# The Klein and Luttinger–Ward functionals: stationarity and exactness

The grand potential of interacting fermions can be written as a functional of the one-particle Green's function that is stationary at a solution of the Dyson equation. We construct two such functionals, prove their stationarity, and identify their stationary value through a coupling-constant integral and through the Galitskii–Migdal formula. Each **Predict** question is answered in the lines that follow it.

## 1. Conventions

Fermions occupy a finite set of spin-orbitals and have the Hamiltonian

$$H_\lambda=\sum_{ij}h_{ij}c_i^\dagger c_j+\lambda V,\qquad V=\frac12\sum_{ijkl}v_{ijkl}\,c_i^\dagger c_j^\dagger c_lc_k .$$

Here $h$ and $V$ are Hermitian, $v_{ijkl}=v_{jilk}$, and the coupling constant $\lambda$ runs from 0 to 1. We set $\hbar=k_B=1$. The temperature $T=1/\beta>0$ and the chemical potential $\mu$ stay fixed when $\lambda$ changes. The true grand potential is $\Omega_{\rm true}=-T\ln Z$, where $Z$ is the Fock-space trace of $e^{-\beta(H_\lambda-\mu\hat N)}$ and $\hat N$ is the number operator.

The Green's function and its Matsubara components are defined by

$$G_{ij}(\tau)=-\langle \mathcal T\,c_i(\tau)c_j^\dagger(0)\rangle=T\sum_n e^{-i\omega_n\tau}G_{ij}(i\omega_n),\qquad \omega_n=(2n+1)\pi T,$$

where $\mathcal T$ orders in imaginary time and operators evolve with $H_\lambda-\mu\hat N$. Without interaction, $G_0^{-1}=i\omega_n+\mu-h$. With $\operatorname{tr}$ the trace over spin-orbitals, we write

$$\operatorname{Tr}A=T\sum_n e^{i\omega_n0^+}\operatorname{tr}A(i\omega_n).$$

The exponential selects $\tau=0^-$. Therefore $\operatorname{Tr}G$ is the particle number and $\operatorname{Tr}(hG)$ is the one-body energy. A single pole gives the Fermi function:

$$T\sum_n\frac{e^{i\omega_n0^+}}{i\omega_n-\xi}=f(\xi)=\frac1{e^{\beta\xi}+1}.\tag{1}$$

The free grand potential is $\Omega_0=\sum_kg(\xi_k)$. The $\xi_k$ are the eigenvalues of $h-\mu$, and $g(\xi)=-T\ln(1+e^{-\beta\xi})$ obeys $g'=f$.

A trial Green's function is taken to be invertible at each frequency and to behave as $1/(i\omega_n)+O(\omega_n^{-2})$ at large frequency. Variations $\delta G$ preserve this behaviour. The terms of $\operatorname{Tr}\ln(-G^{-1})$ grow with frequency, so we give this sum a meaning by the definition

$$-\operatorname{Tr}\ln(-G^{-1})\equiv\Omega_0-\operatorname{Tr}\ln(G_0G^{-1}).\tag{2}$$

We read $\operatorname{tr}\ln$ as $\ln\det$, on the branch that vanishes at large frequency.

> **Predict.** Does the right side of (2) depend on the reference $G_0$?

It does not. Change $h-\mu$ at fixed $G$ and use $\delta\ln\det A=\operatorname{tr}(A^{-1}\delta A)$. Both $\Omega_0$ and $\operatorname{Tr}\ln(G_0G^{-1})$ change by $\operatorname{Tr}[G_0\,\delta(h-\mu)]$, and the two changes cancel. The same determinant rule, applied to a change of $G$, gives

$$\delta\left[-\operatorname{Tr}\ln(-G^{-1})\right]=\operatorname{Tr}(G^{-1}\delta G).\tag{3}$$

Suppose that a diagonal $G$ has, for one spin-orbital, the form $-G^{-1}(z)=\prod_k(\varepsilon_k-z)/\prod_l(\zeta_l-z)$, with real poles $\varepsilon_k$ and one fewer real zeros $\zeta_l$. That spin-orbital contributes

$$-\operatorname{Tr}\ln(-G^{-1})=\sum_kg(\varepsilon_k)-\sum_lg(\zeta_l).\tag{4}$$

To see this, note that by (1) and (3) both sides have the derivative $f(\varepsilon_k)$ with respect to $\varepsilon_k$ and $-f(\zeta_l)$ with respect to $\zeta_l$. They also agree when each zero cancels a pole and a free propagator remains.

## 2. The functional Φ

A skeleton self-energy diagram is one-particle irreducible and has no self-energy insertion on any of its lines. Let $\Sigma^{(p)}[G]$ be the sum of the skeleton diagrams with $p$ interaction lines, evaluated with the trial $G$ on their $2p-1$ fermion lines. Closing such a diagram with one more $G$ gives a closed diagram with $2p$ fermion lines. We want a functional $\Phi[G]$ whose derivative is $\Sigma[G]=\sum_p\Sigma^{(p)}[G]$.

> **Predict.** With what weight must $\operatorname{Tr}(\Sigma^{(p)}G)$ enter $\Phi$?

The derivative can act on any of the $2p$ lines, which suggests the weight $1/(2p)$:

$$\Phi[G]=\sum_p\Phi^{(p)}[G],\qquad\Phi^{(p)}=\frac1{2p}\operatorname{Tr}(\Sigma^{(p)}G).\tag{5}$$

To confirm it, take a closed diagram of value $D$ that has $s_D$ symmetry operations. A symmetry that fixes one directed line fixes its neighbours and hence the whole connected diagram. The $2p$ lines thus fall into $2p/s_D$ classes of $s_D$ equivalent lines. Opening a line gives one distinct skeleton self-energy diagram for each class, and closing any of these gives back $D$.

The closed diagram therefore occurs $2p/s_D$ times in $\operatorname{Tr}(\Sigma^{(p)}G)$, and it enters $\Phi^{(p)}$ as $D/s_D$. Varying $G$ opens each of the $2p$ lines in turn and produces each self-energy diagram $s_D$ times. This cancels the factor $1/s_D$, so

$$\delta\Phi=\operatorname{Tr}(\Sigma[G]\,\delta G).\tag{6}$$

The argument treats each closed diagram separately. Equations (5) and (6) therefore also hold if we keep a chosen set of closed diagrams, together with all self-energy diagrams obtained by opening them. Such a choice is called a $\Phi$-derivable approximation.

At fixed $G$, the term $\Phi^{(p)}$ is proportional to $\lambda^p$. With (5),

$$\lambda\left.\frac{\partial\Phi}{\partial\lambda}\right|_G=\sum_pp\,\Phi^{(p)}=\frac12\operatorname{Tr}(\Sigma[G]\,G).\tag{7}$$

The Dyson equation for the chosen set of diagrams is

$$G^{-1}=G_0^{-1}-\Sigma[G].\tag{8}$$

The derivation uses three premises.

- **P1.** The chosen set of diagrams is finite, or its sum converges and can be differentiated twice term by term at the Green's functions considered. At these functions $\Sigma[G]$ is bounded in frequency and $G_0^{-1}-\Sigma[G]$ is invertible.
- **P2.** Equation (8) has a unique branch of solutions $G_\lambda$ that starts from $G_0$ at $\lambda=0$. For $0\le\lambda\le1$ this branch is differentiable in $\lambda$, $h$, $\mu$ and $T$.
- **P3.** When all diagrams are kept, $G_\lambda$ is the true Green's function of $H_\lambda$, so that $\Sigma[G_\lambda]$ is the true self-energy.

## 3. The Klein functional is stationary

For any trial $G$, whether or not it solves (8), define

$$\Omega_K[G]=\Phi[G]-\operatorname{Tr}(G_0^{-1}G-1)-\operatorname{Tr}\ln(-G^{-1}).\tag{9}$$

> **Predict.** Vary the three terms. Which matrix multiplies $\delta G$?

The first term gives $\operatorname{Tr}(\Sigma\,\delta G)$ by (6). The second is linear in $G$ and gives $-\operatorname{Tr}(G_0^{-1}\delta G)$. The third gives $\operatorname{Tr}(G^{-1}\delta G)$ by (3). Together,

$$\delta\Omega_K=\operatorname{Tr}\left[\left(\Sigma[G]-G_0^{-1}+G^{-1}\right)\delta G\right].\tag{10}$$

Each matrix element of $G$ at each frequency can be varied separately. Hence $\Omega_K$ is stationary if and only if the matrix in round brackets vanishes, which is the Dyson equation (8).

## 4. The Luttinger–Ward functional is stationary

The second functional is

$$\Omega_{LW}[G]=\Phi[G]-\operatorname{Tr}(\Sigma[G]\,G)-\operatorname{Tr}\ln\left(\Sigma[G]-G_0^{-1}\right).\tag{11}$$

Introduce $\tilde G=(G_0^{-1}-\Sigma[G])^{-1}$, the result of one iteration of the Dyson equation. The last term of (11) is $-\operatorname{Tr}\ln(-\tilde G^{-1})$ and is defined by (2).

> **Predict.** A change $\delta G$ now also causes a change $\delta\Sigma$. Which of the two survives in $\delta\Omega_{LW}$?

The first term gives $\operatorname{Tr}(\Sigma\,\delta G)$. The second gives $-\operatorname{Tr}(\Sigma\,\delta G)-\operatorname{Tr}(G\,\delta\Sigma)$, so the explicit $\delta G$ cancels. For the third, $\delta\tilde G=\tilde G\,\delta\Sigma\,\tilde G$, and (3) turns this into $\operatorname{Tr}(\tilde G\,\delta\Sigma)$. Thus

$$\delta\Omega_{LW}=\operatorname{Tr}\left[(\tilde G-G)\,\delta\Sigma\right].\tag{12}$$

The Dyson equation says $\tilde G=G$, so each of its solutions makes $\Omega_{LW}$ stationary. The converse does not follow, because (12) tests $\tilde G-G$ against those $\delta\Sigma$ that some $\delta G$ can produce, and these need not span all directions. Section 8 gives a stationary point of $\Omega_{LW}$ that does not solve (8).

> **Predict.** Measure the violation of (8) by $X=\tilde G^{-1}G-1$. At what order in $X$ do the two functionals differ?

Subtract (9) from (11). The functional $\Phi$ cancels. The terms without logarithms combine to $\operatorname{Tr}[(G_0^{-1}-\Sigma)G-1]=\operatorname{Tr}X$, and the logarithms combine to $-\operatorname{Tr}\ln(\tilde G^{-1}G)$. Therefore

$$\Omega_{LW}-\Omega_K=\operatorname{Tr}\left[X-\ln(1+X)\right]=\frac12\operatorname{Tr}X^2+O(X^3).\tag{13}$$

At a solution of (8) we have $X=0$, and the functionals share one value, which we call

$$\Omega(\lambda)=\Omega_K[G_\lambda]=\Omega_{LW}[G_\lambda].$$

By (10), (12) and Taylor's theorem, a trial function that differs from $G_\lambda$ at order $\epsilon$ changes either functional from this value by $O(\epsilon^2)$.

## 5. The coupling-constant integral

The value $\Omega(\lambda)$ depends on $\lambda$ explicitly through the interaction lines and implicitly through $G_\lambda$.

> **Predict.** Do we need $dG_\lambda/d\lambda$ in order to find $d\Omega/d\lambda$?

We do not. Apply the chain rule to the Klein form, in which the explicit $\lambda$ occurs in $\Phi$ alone, and write $\Sigma_\lambda=\Sigma[G_\lambda]$:

$$\frac{d\Omega}{d\lambda}=\left.\frac{\partial\Phi}{\partial\lambda}\right|_G+\operatorname{Tr}\left[\left(\Sigma_\lambda-G_0^{-1}+G_\lambda^{-1}\right)\frac{dG_\lambda}{d\lambda}\right].$$

The second term vanishes by (8), and the first is given by (7):

$$\frac{d\Omega}{d\lambda}=\frac1{2\lambda}\operatorname{Tr}(\Sigma_\lambda G_\lambda).\tag{14}$$

The right side is finite as $\lambda\to0$, since each self-energy diagram carries at least one factor $\lambda$. At $\lambda=0$ we have $\Phi=0$ and $G=G_0$, so (9) and (2) give $\Omega(0)=\Omega_0$. Integration along the branch of P2 yields

$$\Omega(1)=\Omega_0+\int_0^1\frac{d\lambda}{2\lambda}\operatorname{Tr}(\Sigma_\lambda G_\lambda).\tag{15}$$

This holds for any $\Phi$-derivable approximation that satisfies P1 and P2, with (8) solved self-consistently at each $\lambda$. One evaluation of either functional at $\lambda=1$ replaces the whole integral.

## 6. With all diagrams, the stationary value is the true grand potential

Differentiate $Z$ with respect to $\lambda$. The Fock-space trace is cyclic, so $dZ/d\lambda=-\beta Z\langle V\rangle_\lambda$ whether or not $V$ commutes with $H_\lambda$. Hence

$$\frac{d\Omega_{\rm true}}{d\lambda}=\langle V\rangle_\lambda .$$

> **Predict.** To match (14), the true $\operatorname{Tr}(\Sigma G)$ must equal $2\lambda\langle V\rangle_\lambda$. Where does the factor 2 come from?

It comes from the two creation operators in $V$. The Heisenberg equation in imaginary time is

$$\partial_\tau c_i=-\sum_j(h-\mu)_{ij}c_j-\lambda[c_i,V].$$

Insert it into the definition of $G$. The jump of the time-ordered product at $\tau=0$ supplies a delta function:

$$\left[(-\partial_\tau+\mu-h)G(\tau)\right]_{ij}=\delta_{ij}\delta(\tau)-\lambda\langle\mathcal T\,[c_i,V](\tau)\,c_j^\dagger(0)\rangle .$$

In frequency space the left side is $G_0^{-1}G$, which equals $1+\Sigma G$ by the definition of the true self-energy. The last term above is therefore $\Sigma G$ in imaginary time. At $\tau=0^-$ the ordering moves $c_j^\dagger$ to the left and changes the sign, so

$$\operatorname{Tr}(\Sigma G)=\lambda\sum_\alpha\langle c_\alpha^\dagger[c_\alpha,V]\rangle_\lambda .$$

For one term of $V$ the commutator is

$$[c_\alpha,c_i^\dagger c_j^\dagger c_lc_k]=(\delta_{\alpha i}c_j^\dagger-\delta_{\alpha j}c_i^\dagger)\,c_lc_k .$$

Multiplying by $c_\alpha^\dagger$ from the left and summing over $\alpha$ turns the bracket into $c_i^\dagger c_j^\dagger-c_j^\dagger c_i^\dagger=2c_i^\dagger c_j^\dagger$. Thus

$$\operatorname{Tr}(\Sigma G)=2\lambda\langle V\rangle_\lambda .\tag{16}$$

Under P3, the functions in (14) are the true ones. Then $\Omega(\lambda)$ and $\Omega_{\rm true}(\lambda)$ have the same derivative, and both equal $\Omega_0$ at $\lambda=0$. It follows that

$$\Omega_K[G_\lambda]=\Omega_{LW}[G_\lambda]=\Omega_{\rm true}(\lambda).$$

This is the sense in which the two functionals are exact: all diagrams are kept, P1 to P3 hold, and the functionals are evaluated at the solution $G_\lambda$.

## 7. Agreement with the Galitskii–Migdal energy

For the true Green's function, (16) gives the mean energy as $\operatorname{Tr}(hG)+\frac12\operatorname{Tr}(\Sigma G)$. This is the Galitskii–Migdal formula. An approximation offers a second route to the energy, through its own grand potential:

$$N=-\frac{\partial\Omega}{\partial\mu},\qquad S=-\frac{\partial\Omega}{\partial T},\qquad E=\Omega+TS+\mu N .$$

> **Predict.** If diagrams are left out, do the two routes still give the same energy?

They do, under P1 and P2. First change $h$ and $\mu$. The induced change of $G_\lambda$ drops out by stationarity, and the logarithm in (9) does not depend on $G_0$. What remains comes from $-\operatorname{Tr}(G_0^{-1}G)$:

$$\delta\Omega=\operatorname{Tr}\left[(\delta h-\delta\mu)\,G_\lambda\right].\tag{17}$$

In particular, the thermodynamic $N$ equals $\operatorname{Tr}G_\lambda$.

Next multiply $h$, $\mu$, $\lambda$ and $T$ by a common factor $\kappa>0$. The frequencies $\omega_n$ and the matrix $G_0^{-1}$ are then multiplied by $\kappa$. Replace $G$ by $G/\kappa$ at each index $n$. A diagram of $\Sigma^{(p)}$ has $p$ interaction lines, $2p-1$ fermion lines and $p$ internal frequency sums, each with a factor $T$. It is therefore multiplied by

$$\kappa^p\,\kappa^{-(2p-1)}\,\kappa^p=\kappa .$$

All three terms of (8) scale alike, so $G_\lambda/\kappa$ is the solution for the scaled parameters. The products $\Sigma G$, $G_0^{-1}G$ and $G_0G^{-1}$ are unchanged. Each $\operatorname{Tr}$ carries one factor $T$, and $\Omega_0$ is also multiplied by $\kappa$. Hence

$$\Omega(\kappa h,\kappa\mu,\kappa\lambda,\kappa T)=\kappa\,\Omega(h,\mu,\lambda,T).$$

> **Predict.** Differentiate this relation at $\kappa=1$. Which four terms appear?

Equation (17) supplies the terms from $h$ and $\mu$, equation (14) the term from $\lambda$, and the definition of $S$ the term from $T$:

$$\Omega=\operatorname{Tr}(hG_\lambda)-\mu N+\frac12\operatorname{Tr}(\Sigma_\lambda G_\lambda)-TS .$$

Rearranging, and using $\Sigma G=G_0^{-1}G-1$ for the last form, we obtain

$$E=\operatorname{Tr}(hG_\lambda)+\frac12\operatorname{Tr}(\Sigma_\lambda G_\lambda)=\frac12\operatorname{Tr}\left[(i\omega_n+\mu+h)G_\lambda-1\right].\tag{18}$$

The stationary value and the Galitskii–Migdal energy thus agree in the sense that $\Omega=E-TS-\mu N$. If $TS\to0$ as $T\to0$, then in that limit $\Omega_K+\mu N$, $\Omega_{LW}+\mu N$ and the Galitskii–Migdal energy coincide. Premise P3 was not used, so this holds for self-consistent $\Phi$-derivable approximations as well.

## 8. Numerical illustration: the Hubbard dimer

Take two sites with the hopping element $h_{12}=h_{21}=-t$, where $t>0$, with zero site energies and with $V=U\sum_in_{i\uparrow}n_{i\downarrow}$. We set $U/t$ = 2, choose $\mu=t/2$ and let $T\to0$. In this limit (1) keeps the poles at negative energy, and $g(\xi)$ becomes $\xi$ for $\xi<0$ and zero otherwise. Write

$$u=\lambda U,\qquad m=\frac u2-\mu,\qquad r=\sqrt{u^2+16t^2}.$$

### The true Green's function

The bonding orbital $b$ has energy $-t$ and the antibonding orbital $a$ has energy $+t$. States with 0, 1, 3 and 4 electrons have the energies $0$, $\pm t$, $u\pm t$ and $2u$. With two electrons, the triplet lies at $0$ and the odd singlet at $u$. The configurations $b^2$ and $a^2$ mix through the matrix

$$\begin{pmatrix}-2t+u/2&u/2\\u/2&2t+u/2\end{pmatrix}.$$

Its lower eigenvalue is $E_0=(u-r)/2$, and the eigenvector contains $b^2$ with the probability $w=\frac12+2t/r$.

The lowest levels of $H_\lambda-\mu\hat N$ with 0, 1, 3 and 4 electrons lie above $E_0-2\mu$ by $r/2-m+\mu$, $r/2-t-m$, $r/2-t+m$ and $r/2+3m+\mu$. For $0\le u\le2t$ we have $|m|\le t/2$ and $r\ge4t$, so all four gaps are positive. The ground state is therefore nondegenerate and has $N=2$ along the whole path. Consequently $TS\to0$ and $\Omega_{\rm true}\to E_0-2\mu$.

Removing or adding one electron in a given orbital leads to a single eigenstate. For each spin, the Lehmann representation with $z=i\omega_n$ gives

$$G_b=\frac{w}{z-m-t+r/2}+\frac{1-w}{z-m-t-r/2},\qquad G_a=\frac{1-w}{z-m+t+r/2}+\frac{w}{z-m+t-r/2}.\tag{19}$$

In each function the first pole is negative and the second is positive. Over a common denominator,

$$G_b=\frac{z-m-3t}{(z-m+t)(z-m-3t)-u^2/4},$$

and $G_a$ follows by reversing the sign of $t$. From $\Sigma=G_0^{-1}-G^{-1}$ we find

$$\Sigma_b=\frac u2+\frac{u^2/4}{z-m-3t},\qquad\Sigma_a=\frac u2+\frac{u^2/4}{z-m+3t}.$$

> **Predict.** Using the negative poles of (19), what are $\operatorname{Tr}(hG)$ and $\operatorname{Tr}(\Sigma G)$?

The occupations per spin are $w$ for $b$ and $1-w$ for $a$. In $\Sigma G=G_0^{-1}G-1$, each pole of $G$ has its weight multiplied by its distance from the free level, which is $-t-\mu$ for $b$ and $t-\mu$ for $a$. Summing over both spins,

$$\operatorname{Tr}(hG)=-2t(2w-1)=-\frac{8t^2}r,$$

$$\operatorname{Tr}(\Sigma G)=2w(E_0+2t)+2(1-w)(E_0-2t)=u-\frac{u^2}r.\tag{20}$$

The Galitskii–Migdal formula (18) gives $u/2-(16t^2+u^2)/(2r)=E_0$. With $\Omega_0=-2t-2\mu$, the coupling-constant integral (15) gives

$$\Omega(1)+2\mu=-2t+\frac12\int_0^U\left(1-\frac u{\sqrt{u^2+16t^2}}\right)du=\frac{U-\sqrt{U^2+16t^2}}2,$$

which is again $E_0$ at $u=U$.

For the logarithm we use (4). There is one negative zero per spin, that of $G_a$ at $m-3t$, so

$$-\operatorname{Tr}\ln(-G^{-1})=2\left[(m+t-r/2)+(m-t-r/2)-(m-3t)\right]=2m+6t-2r .$$

Under P1 to P3 the functional (9) equals $E_0-2\mu$. This fixes the sum of all closed diagrams at the true Green's function:

$$\Phi=\frac u2+\frac{3r}2-6t-\frac{u^2}r=\frac u2-\frac{u^2}{16t}+O(u^4).\tag{21}$$

> **Predict.** Do the weights in (5) reproduce the first two terms of this expansion?

Each site holds half an electron of each spin, so $\Sigma^{(1)}=u/2$ and $\operatorname{Tr}(\Sigma^{(1)}G)=u$. The remainder of (20) is $-u^2/(4t)$ at second order, and this is the leading term of $\operatorname{Tr}(\Sigma^{(2)}G)$. The weights $1/2$ and $1/4$ give $u/2-u^2/(16t)$, in agreement with (21).

### The first-order functional and its stationary point

Now keep the first-order diagrams alone. For a spin-diagonal $G$ the Hartree and exchange terms of equal spin cancel, leaving $\Phi=u\sum_in_{i\uparrow}n_{i\downarrow}$, where the $n_{i\sigma}$ now denote the occupations given by $G$. The self-energy is static, with $\Sigma_{i\uparrow}=un_{i\downarrow}$ and $\Sigma_{i\downarrow}=un_{i\uparrow}$.

The Dyson equation is solved by $\Sigma=u/2$, with the levels $m\pm t$ and the bonding orbital filled. Then $\operatorname{Tr}(hG)=-2t$, $\operatorname{Tr}(\Sigma G)=u$ and $\Phi=u/2$, and the logarithmic term is $2(m-t)$. Equations (9), (15) and (18) each give the energy $-2t+U/2$ at $\lambda=1$.

The table lists both cases at $\lambda=1$ in units of $t$. In the column for all diagrams, $\Phi$ is taken from (21), so its last entry restates the theorem of Section 6. In the first-order column, $\Phi$ comes directly from the diagrams.

| Quantity | All diagrams | First order |
|---|---|---|
| $\operatorname{Tr}(hG)$ | -1.7889 | -2.0000 |
| $\operatorname{Tr}(\Sigma G)$ | 1.1056 | 2.0000 |
| Galitskii–Migdal energy (18) | -1.2361 | -1.0000 |
| Integral in (15) | 0.7639 | 1.0000 |
| $\Omega+2\mu$ from (15) | -1.2361 | -1.0000 |
| $\Phi$ | 0.8138 | 1.0000 |
| $-\operatorname{Tr}\ln(-G^{-1})$ | -1.9443 | -1.0000 |
| $\Omega+2\mu$ from (9) or (11) | -1.2361 | -1.0000 |

The routes agree within each column. The first-order value lies 0.2361 $t$ above the true energy, so agreement among the routes does not make a truncated $\Phi$ exact.

To move away from the stationary point, take the trial function $G=(z-h')^{-1}$ for both spins. Let the Hermitian matrix $h'$ have eigenvalues $\varepsilon_-<0<\varepsilon_+$, and let its occupied orbital have the site amplitudes $\sqrt{(1\pm x)/2}$ with $|x|<1$. At $\lambda=1$,

$$\Phi=\frac U2(1+x^2),\qquad\operatorname{Tr}(\Sigma G)=2\Phi,\qquad\operatorname{Tr}(hG)=-2t\sqrt{1-x^2}.$$

> **Predict.** Along this family, both functionals are stationary with respect to $x$ at $x=0$. Must both have a minimum there?

In the Klein form, $G_0^{-1}G-1=(h'-h+\mu)G$ has the trace $2\varepsilon_--\operatorname{Tr}(hG)+2\mu$, and the logarithmic term is $2\varepsilon_-$. The trial eigenvalue cancels:

$$\Omega_K+2\mu=\frac U2(1+x^2)-2t\sqrt{1-x^2}=-2t+\frac U2+\left(t+\frac U2\right)x^2+O(x^4).$$

In the Luttinger–Ward form we need the eigenvalues of $h+\Sigma$, which are $U/2\pm\sqrt{t^2+U^2x^2/4}$. The lower one lies below $\mu$ and the upper one above it. Equations (4) and (11) give

$$\Omega_{LW}+2\mu=\frac U2(1-x^2)-\sqrt{4t^2+U^2x^2}=-2t+\frac U2-\left(\frac U2+\frac{U^2}{4t}\right)x^2+O(x^4).$$

Neither expression has a term linear in $x$. Along this family the Klein functional has a minimum and the Luttinger–Ward functional has a maximum.

At $x=0$, the functions $G$ and $\tilde G$ have the same equal-time density matrix for any $\varepsilon_-<0<\varepsilon_+$. Since $\delta\Sigma$ is static at first order, (12) vanishes even when $\varepsilon_\pm\ne m\pm t$. These are stationary points of $\Omega_{LW}$ that do not solve the Dyson equation.

| $x$ | $(\Omega_K+2\mu)/t$ | $(\Omega_{LW}+2\mu)/t$ |
|---|---|---|
| 0 | -1.0000 | -1.0000 |
| 0.1 | -0.9800 | -1.0200 |
| 0.2 | -0.9196 | -1.0796 |
| 0.4 | -0.6730 | -1.3141 |

Doubling $x$ from 0.1 to 0.2 multiplies the departure from the stationary value by 4.02 for $\Omega_K$ and by 3.99 for $\Omega_{LW}$, close to the factor 4 of a quadratic error. The first-order $\Omega_{LW}+2\mu$ lies above the true energy of -1.2361 $t$ at $x=0$ and below it at $x$ = 0.4. Stationarity thus removes the error linear in the trial Green's function, but it supplies no bound on the energy.

The two first-order curves touch with zero slope at $x=0$ and then bend apart, the Klein functional upward and the Luttinger–Ward functional downward. They show $(\Omega+2\mu)/t$ along the trial family for $U/t$ = 2, $\mu=t/2$, $\lambda=1$ and $T\to0$. Their common stationary value lies above the horizontal line of the true energy, and the Luttinger–Ward curve falls below that line for $|x|$ greater than 0.35.

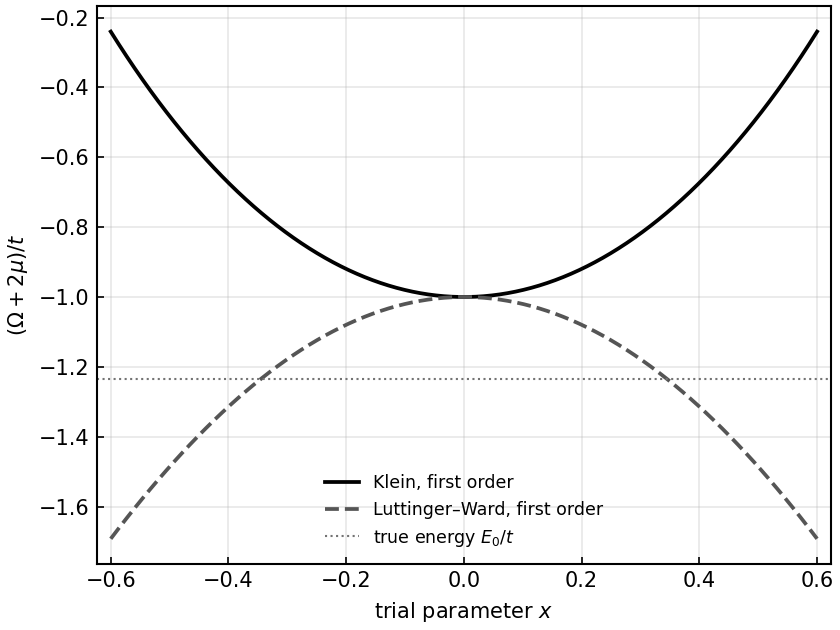

